HALF A STATE FROM EACH BAND: THE END OF A DIMERISED CHAIN

What you will derive

A semi-infinite chain with alternating bonds and equal site energies can hold a state at its end, in the middle of the gap. You will show that the valence band and the conduction band each give up half a state per spin to form it. From this follow the charge of the end and the position of its neutrality level. At each stop marked PREDICT, write down your answer before reading on.

1. Premises and conventions

The chain consists of cells j = 1, 2, 3, … . Cell j holds one site A_j and one site B_j, each with one orbital, and the orbitals are orthonormal. The chain begins at A_1 and has no far end.

The hopping amplitudes are real and positive: v between A_j and B_j, and w between B_j and A_(j+1). Their ratio is r = v/w, with r ≠ 1. All site energies are equal and set to zero.

The electrons are independent, and the Hamiltonian H is the same for both spins. Unless both spins are named, every count and charge below is per spin.

The elementary charge e is positive, so an electron carries −e. Each site has a fixed background charge +e/2 per spin.

Let a_j and b_j be the amplitudes of a state on A_j and B_j. The equation Hψ = Eψ then reads

E a_j = v b_j + w b_(j−1), with b_0 = 0,   (1)
E b_j = v a_j + w a_(j+1).   (2)

The condition b_0 = 0 expresses the missing neighbour to the left of A_1.

2. The state at zero energy

PREDICT: Set E = 0. Which sublattice carries the state, and for which r can it be normalised?

Equation (1) with j = 1 gives v b_1 = 0, so b_1 = 0. The same equation with j = 2 then gives b_2 = 0, and so on along the chain. All B amplitudes vanish.

Equation (2) gives a_(j+1) = −r a_j, hence a_j = a_1 (−r)^(j−1). The norm is |a_1|² times the geometric series 1 + r² + r⁴ + … . It converges for r < 1, with sum 1/(1 − r²), and diverges for r > 1.

For r < 1 there is therefore one end state. Its weight is

p(A_j) = (1 − r²) r^(2(j−1)),   p(B_j) = 0,   (3)

and the weights add up to 1. From here on, r < 1.

3. The rest of the spectrum

The words "valence band" and "conduction band" need a proof that no other state sits in the gap.

PREDICT: Multiply (2) by E and remove the A amplitudes with (1). What kind of chain do the B amplitudes see?

The substitution gives

E² b_j = v(v b_j + w b_(j−1)) + w(v b_(j+1) + w b_j)
       = (v² + w²) b_j + vw (b_(j−1) + b_(j+1)),   b_0 = 0.   (4)

This is a uniform half-chain with a fixed end. Its solutions are b_j ∝ sin(kj) with 0 < k < π, and

E² = ε_k² = v² + w² + 2vw cos k.   (5)

These sines form a complete set on the B sites, because (2/π) ∫₀^π sin(kj) sin(kl) dk equals 1 for j = l and 0 otherwise. The values of ε_k fill the interval from w − v to w + v.

The A sites need one more argument. Let C be the map that takes B amplitudes to A amplitudes in (1), so that (Cb)_j = v b_j + w b_(j−1). Its adjoint C† is the map in (2). Equation (4) says that C†C has its spectrum between (w − v)² and (w + v)².

Since the lower limit is positive, ‖Cb‖ ≥ (w − v)‖b‖, and the vectors Cb form a closed subspace. An A vector orthogonal to that subspace is annihilated by C†, so it is the end state up to a factor. The A space thus splits into the end state and the vectors Cb.

On a vector Cb, H² acts as CC†(Cb) = C(C†C b). Here C†C supplies the same interval of E² as on the B sites. Apart from the end state, all energies therefore satisfy w − v ≤ |E| ≤ w + v.

There is no further bound state inside these bands. A normalisable eigenstate with E ≠ 0 must have b ≠ 0, since b = 0 in (1) would give a = 0. Its sine expansion would have to vanish wherever ε_k² ≠ E², which is everywhere except at one value of k. A square-integrable expansion of that kind is zero.

The spectrum thus consists of a valence band at negative energy, the end state at zero and a conduction band at positive energy.

4. Counting at a single site

Let P_v, P_0 and P_c project onto the valence band, the end state and the conduction band. Section 3 shows that they exhaust the space:

P_v + P_0 + P_c = 1.   (6)

For a site n, define the band shares N_v(n) = ⟨n|P_v|n⟩ and N_c(n) = ⟨n|P_c|n⟩. The diagonal element of (6) is

N_v(n) + p(n) + N_c(n) = 1.   (7)

One orbital supplies one state, shared among three parts of the spectrum.

PREDICT: You know p(n). What relation between N_v(n) and N_c(n) would finish the count?

5. Chiral symmetry makes the shares equal

Let Γ multiply A amplitudes by +1 and B amplitudes by −1. Then Γ² = 1. H joins A sites to B sites and has no diagonal elements, so each of its matrix elements changes sign under Γ:

ΓHΓ = −H.   (8)

For any function g of the Hamiltonian it follows that Γ g(H) Γ = g(−H). Choose g equal to 1 at negative energy and 0 elsewhere. Then g(H) = P_v and g(−H) = P_c, so

Γ P_v Γ = P_c.   (9)

A site orbital is an eigenvector of Γ: Γ|n⟩ = ±|n⟩. The sign appears twice in the diagonal element and cancels:

N_c(n) = ⟨n|Γ P_v Γ|n⟩ = ⟨n|P_v|n⟩ = N_v(n).   (10)

Equal site energies enter here. A site-energy difference between A and B would add to H a diagonal part that Γ leaves unchanged, and (8) would fail.

Combining (7) and (10) gives

N_v(n) = N_c(n) = [1 − p(n)]/2.   (11)

6. The half-state sum rule

A loss needs a reference. Take the infinite chain with the same v and w, and compare site by site.

PREDICT: What is the valence share of a site in the infinite chain?

Without an end, the elimination of section 3 gives the form (4) on both sublattices, and plane waves solve it. The energies obey E² ≥ (w − v)² > 0, so no state lies at zero. The steps leading to (11) apply with p = 0, and each site has a valence share of 1/2 and a conduction share of 1/2.

The change caused by the end is therefore

ΔN_v(n) = ΔN_c(n) = −p(n)/2.   (12)

Sum over all sites. Since the weights p(n) add up to 1,

Σ_n ΔN_v(n) = Σ_n ΔN_c(n) = −1/2.   (13)

This is the sum rule. Each band loses half a state per spin, and the two halves make up the one end state. Equation (12) adds where the loss occurs: it follows the weight of the end state, site by site.

7. Two checks by other routes

First check: count levels in a finite chain. Take M + 1 sites A and M sites B, beginning and ending on A.

PREDICT: How many levels are negative, zero and positive?

The matrix C†C is now M by M, with the form (4) and fixed ends at j = 0 and j = M + 1. Its eigenvalues are ε_k² with k = πm/(M + 1), m = 1, …, M, and all are positive. Each gives one level at +ε_k and one at −ε_k. The total is 2M + 1 levels, which leaves one at zero. Half a state per site would give each band M + 1/2 levels. Each has M, and is short by 1/2.

Second check: compute the valence share of A_1 from the band states of the semi-infinite chain. Normalised in k, the valence states have b_j = sin(kj)/√π. Equation (1) with E = −ε_k then gives their A amplitudes. Squaring and integrating,

N_v(A_j) = (1/π) ∫₀^π [r sin(kj) + sin(k(j−1))]² / (1 + r² + 2r cos k) dk.   (14)

For j = 1 use the series, valid for r < 1,

sin k / (1 + r² + 2r cos k) = sin k − r sin 2k + r² sin 3k − … .

Multiply by r² sin k and integrate. Orthogonality leaves the first term, whose integral is r²π/2, so N_v(A_1) = r²/2. Equation (11) gives [1 − (1 − r²)]/2 = r²/2, in agreement.

8. The charge of the end

Fill the valence band and leave the conduction band empty. Let f be the occupation of the end state, 0 or 1.

PREDICT: The band has lost half an electron near the end. What is the sign of the charge when the end state is empty?

The charge of site n is its background minus its electrons:

q(n) = e/2 − e[N_v(n) + f p(n)] = e(1/2 − f) p(n).   (15)

The last form follows from (11). The sum over sites is

Q = e(1/2 − f).   (16)

The end carries +e/2 per spin when the state is empty and −e/2 when it is filled. Far from the end p(n) tends to zero, and so does the charge of each site.

For both spins together, let n_0 be the number of electrons in the end state. Adding (16) for the two spins gives Q = e(1 − n_0): +e for none, zero for one and −e for two.

9. Why midgap is the neutrality level

Let the electrons be in equilibrium at temperature T and Fermi level μ, with occupation F(E) = 1/(1 + exp[(E − μ)/k_B T]).

PREDICT: Put μ = 0. What is the charge of each site at T > 0?

At μ = 0 the occupations obey F(E) + F(−E) = 1. The mean number of electrons on site n is ⟨n|F(H)|n⟩. By the argument of section 5 it equals ⟨n|F(−H)|n⟩. The two add up to 1, so each is 1/2. The electrons cancel the background +e/2 on every site, including those at the end.

Now let T → 0 with μ inside the gap. For μ < 0 the end state is empty and Q = +e/2 per spin. For μ > 0 it is filled and Q = −e/2 per spin. The end charge changes sign as μ passes midgap, and at μ = 0 the end is neutral. Midgap is its neutrality level.

These results rest on the premises of section 1 together with r < 1.

10. Numerical illustration: hopping ratio 0.5

Take the model chain with r = v/w = 0.5. The gap extends from −0.500 w to +0.500 w, and the end state lies at its centre.

PREDICT: What fraction of the end state sits on the first site, and how much of that site is left for the valence band?

Equation (3) gives the weights, (11) the valence shares and (15) the charges per spin. For the first three A sites:

Site | Weight p | Valence share N_v | q/e, state empty | q/e, state filled
A_1 | 0.75000 | 0.12500 | +0.37500 | −0.37500
A_2 | 0.18750 | 0.40625 | +0.09375 | −0.09375
A_3 | 0.04688 | 0.47656 | +0.02344 | −0.02344

Every B site has p = 0, a valence share of 1/2 and no charge.

With the state empty, the three A sites together carry +0.49219 e per spin. The remaining A sites carry r⁶/2 = 0.00781 of e. The sum is +e/2. Filling the state reverses the sign at each site and gives −e/2.

The charge per spin on the first n A sites, in units of e, is plotted against r for n = 1, 2, 3 and 8, with the valence band filled and the end state and conduction band empty. At small r the first site alone holds nearly all of the total +e/2, marked by the horizontal line. As r approaches 1 every curve falls towards zero: the total stays the same, but it is spread over more and more sites.

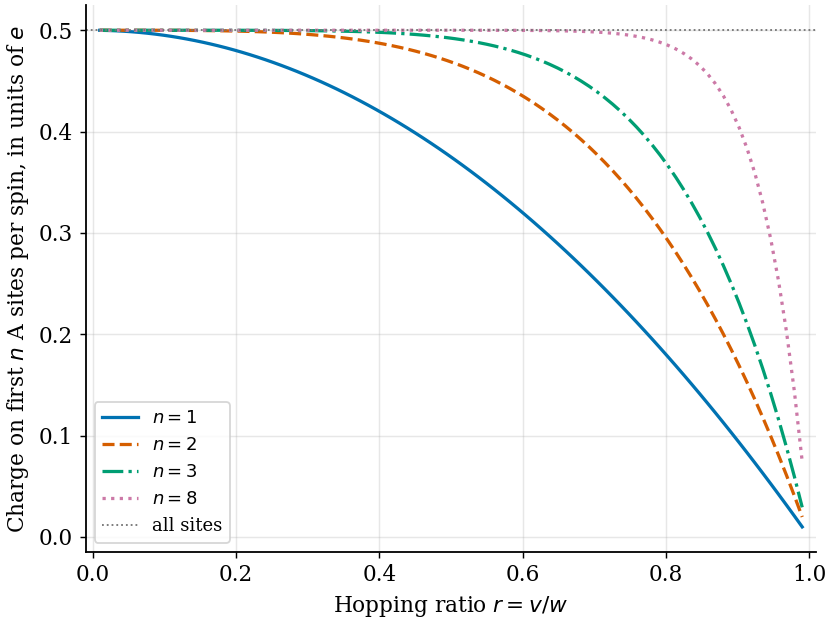

